Density and minimum channel thickness in an N-polar GaN structure

An N-polar stack has, from the top surface downwards, a GaN channel of thickness t, an AlGaN back barrier of thickness d and a GaN buffer. This guide finds the density n_s of the electron gas at the lower side of the channel, and the channel thickness at which the gas vanishes. At each line marked "Predict", stop and commit to an answer before reading on.

Conventions and premises

• The coordinate z runs downwards from the surface: the channel fills 0 < z < t and the barrier t < z < t + d. A positive field F points down.
• q is the positive elementary charge. Energies are measured from the Fermi level, which is the same throughout the stack because it is in equilibrium.
• u(z) = E_c(z)/q is the height of the conduction-band edge in volts. At the surface u = φ_b > 0. On the AlGaN side of the barrier's lower face u = V_b. Both values are held fixed.
• At each GaN/AlGaN interface the band edge is higher on the AlGaN side by ΔE_c.
• Channel and barrier have the same permittivity ε and no charge in their interiors. The gas is a sheet of charge −q n_s at z = t.
• P is the polarisation at zero field, spontaneous plus piezoelectric. It is uniform in each layer and equal in channel and buffer. The barrier's P minus the channel's P points up towards the surface and has magnitude σ.

Problem 1. The charge at the upper interface

Find the sign of the bound charge at z = t, and relate the fields F_c in the channel and F_b in the barrier to σ and n_s.

Predict: does this interface attract or repel electrons?

Solution. Bound charge has volume density −dP_z/dz. Integrated across the interface, this gives minus the change in P_z. Going down from channel to barrier, P_z changes by −σ, because the difference points up. The bound sheet charge is therefore +σ, and it attracts electrons.

The displacement is εF + P_z, and its jump equals the free sheet charge:

(εF_b + P_z,barrier) − (εF_c + P_z,channel) = −q n_s.

Inserting P_z,barrier − P_z,channel = −σ gives

ε(F_b − F_c) = σ − q n_s.   (1)

At the lower face the polarisation changes back, so the bound charge there is −σ.

Problem 2. From band edges to fields

Neglect confinement and level filling, so that the GaN band edge at z = t lies at the Fermi level whenever a gas is present. Express F_c and F_b through the fixed heights.

Predict: which way does the field in the channel point?

Solution. An electron has potential energy −qψ in the electrostatic potential ψ. Within one material u therefore equals a constant minus ψ, and F = −dψ/dz = du/dz. A band edge that rises downwards means a field that points down.

With no charge inside a layer, its field is uniform and its band edge is a straight line. In the channel the edge falls from φ_b to 0 over the distance t:

F_c = −φ_b/t.

This field points up, towards the surface, and pushes electrons down to the interface.

On the AlGaN side of z = t the edge starts at ΔE_c/q, and it reaches V_b after the distance d:

F_b = (V_b − ΔE_c/q)/d.

The offset is subtracted because it is a step of the band edge at the interface, and no field produces it.

Problem 3. The density and the source of the electrons

Combine the two steps into a formula for n_s. Then suppose that the field is zero both above the surface charge and in the buffer, and find the free charge Q at the lower face.

Predict: will a thicker channel hold more electrons or fewer?

Solution. Solve (1) for the gas charge, q n_s = σ − εF_b + εF_c, and insert the fields:

q n_s = σ − εφ_b/t − ε(V_b − ΔE_c/q)/d.   (2)

The second term shrinks as t grows, so a thicker channel holds more electrons. The slope is

dn_s/dt = εφ_b/(q t²),

and each further step in thickness adds less than the one before.

For the source of the electrons, apply Gauss's law at the lower face. The total sheet charge there is Q − σ, and the field drops from F_b to zero:

Q − σ = −εF_b, so Q = σ − ε(V_b − ΔE_c/q)/d.

Give this combination its own symbol:

S = σ − ε(V_b − ΔE_c/q)/d.   (3)

At the surface, the field changes from zero to F_c, so the total surface charge is εF_c = −εφ_b/t. Equation (2) now reads

S = q n_s + εφ_b/t.

The bound charges +σ and −σ of the barrier cancel in the overall balance. What remains is a positive free charge Q = S at the lower face, balanced partly by the gas and partly by the surface. In this model, ionised donors at the lower face supply Q, and they also hold V_b fixed.

Problem 4. The thickness at which the gas vanishes

Find the thickness t_min at which (2) gives n_s = 0. Then show that a thinner channel is empty, by calculating the height u_i of the GaN band edge at z = t without any gas.

Predict: as t falls below t_min, does the band edge at the interface rise above the Fermi level or sink below it?

Solution. Setting n_s = 0 in S = q n_s + εφ_b/t gives, for S > 0,

t_min = εφ_b/S = εφ_b/[σ − ε(V_b − ΔE_c/q)/d].   (4)

With this length the density takes a compact form:

n_s = (S/q)(1 − t_min/t) for t ≥ t_min.   (5)

Now empty the channel. The interface edge is no longer tied to the Fermi level, and the fields become

F_c = (u_i − φ_b)/t and F_b = (V_b − ΔE_c/q − u_i)/d.

Equation (1) with n_s = 0 then reads

(V_b − ΔE_c/q − u_i)/d − (u_i − φ_b)/t = σ/ε.

Collect the terms in u_i and use (3):

u_i(1/t + 1/d) = φ_b/t − S/ε,

u_i = d(εφ_b − S t)/[ε(t + d)].   (6)

Take S > 0 first. For t < t_min the numerator is positive and the band edge lies above the Fermi level, so the channel stays empty. For t > t_min an empty channel would have its edge below the Fermi level. Electrons then enter until the edge is back at the Fermi level, which is the condition behind (2).

For S ≤ 0 the height u_i is positive at every t, and no channel thickness produces a gas. When V_b > ΔE_c/q, the requirement S > 0 is a condition on the barrier:

d > d_min = ε(V_b − ΔE_c/q)/σ.   (7)

Problem 5. What confinement changes

The lowest level in the channel lies above the band edge, and filling it raises the Fermi level further. Describe both effects by one fixed voltage δ > 0: when a gas is present, and at its threshold, the GaN band edge at z = t lies qδ below the Fermi level. Find the new density n_δ and threshold t_δ.

Predict: does the shift change the channel field, the barrier field, or both?

Solution. Both fields change, because the two layers meet at the shifted edge. In the channel the edge now falls from φ_b to −δ. In the barrier it rises from ΔE_c/q − δ to V_b. Hence

F_c = −(φ_b + δ)/t and F_b = (V_b − ΔE_c/q + δ)/d.

Equation (1) gives

q n_δ = q n_s − εδ(1/t + 1/d),   (8)

where n_s is the density from (2). Setting n_δ = 0 gives

t_δ = ε(φ_b + δ)/(S − εδ/d), provided S > εδ/d.   (9)

Compared with (4), the numerator is larger and the denominator smaller. Confinement therefore lowers the density and raises the minimum thickness.

Problem 6. A 10 nm channel on a 20 nm barrier

Apply the result to a 10 nm GaN channel on 20 nm of Al0.38Ga0.62N. For GaN, the static relative permittivity along c is 10.4 (compiled value, Ioffe Institute), and the model uses it for the barrier too. The other parameters are assumed:

• polarisation charge σ/q = 2 × 10¹³ cm⁻²
• surface barrier φ_b = 0.7 V
• band-edge height at the lower face V_b = 3 V
• conduction-band offset ΔE_c = 0.6 eV
• confinement shift, for the last step, δ = 0.3 V

Find the density and the minimum channel thickness, first without confinement and then with it.

Predict: which takes more from σ, the field in the channel or the field in the barrier?

Solution. Start with the barrier. Its field is

F_b = (V_b − ΔE_c/q)/d = 1.20 MV/cm,

which corresponds to a sheet density εF_b/q = 6.90 × 10¹² cm⁻². Subtracting this from σ/q leaves

S/q = 1.31 × 10¹³ cm⁻².

S is positive, so a gas is possible. By (7), the barrier has to be thicker than d_min = 6.90 nm, and it is.

The channel field has magnitude φ_b/t = 0.700 MV/cm and takes a further 4.02 × 10¹² cm⁻². The barrier field takes more than the channel field. The density is

n_s = 9.08 × 10¹² cm⁻²,

or 45.4 percent of σ/q. The minimum thickness from (4) is

t_min = 3.07 nm.

The channel is thicker than this, as the positive density requires.

Predict: if the channel were made ever thicker, would n_s approach σ/q?

It would not. By (5) the limit is S/q, the value found above, because the barrier field keeps its share at any t.

Next, check the lower face. On its GaN side the conduction-band edge is at V_b − ΔE_c/q = 2.40 V. The band gap of GaN is 3.44 eV at 300 K (compiled value, Wing 2021), so the valence-band edge lies 1.04 eV below the Fermi level. The Fermi level is thus inside the gap of the buffer at this face. The donors there must supply S/q, the positive sheet density that balances the gas and the surface charge.

Finally, include the confinement shift. Equations (8) and (9) give

n_δ = 6.49 × 10¹² cm⁻² and t_δ = 4.70 nm.

The gas survives in the 10 nm channel, with a lower density and a smaller margin above the minimum thickness. Since σ, φ_b, V_b, ΔE_c and δ are assumed, these densities and thicknesses belong to the model stack.

The electron density is plotted against the channel thickness t, without confinement and with the shift δ = 0.3 V, for a barrier thickness held at 20 nm and the other parameters as listed above. Each curve is zero up to its minimum thickness, then rises steeply and flattens, and n_s approaches the horizontal line at S/q. The curve with confinement starts at a larger thickness and stays below the other wherever a gas is present.

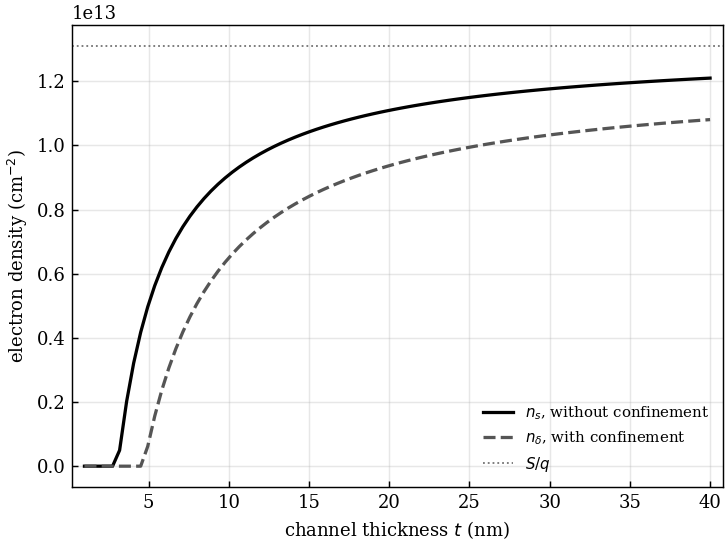

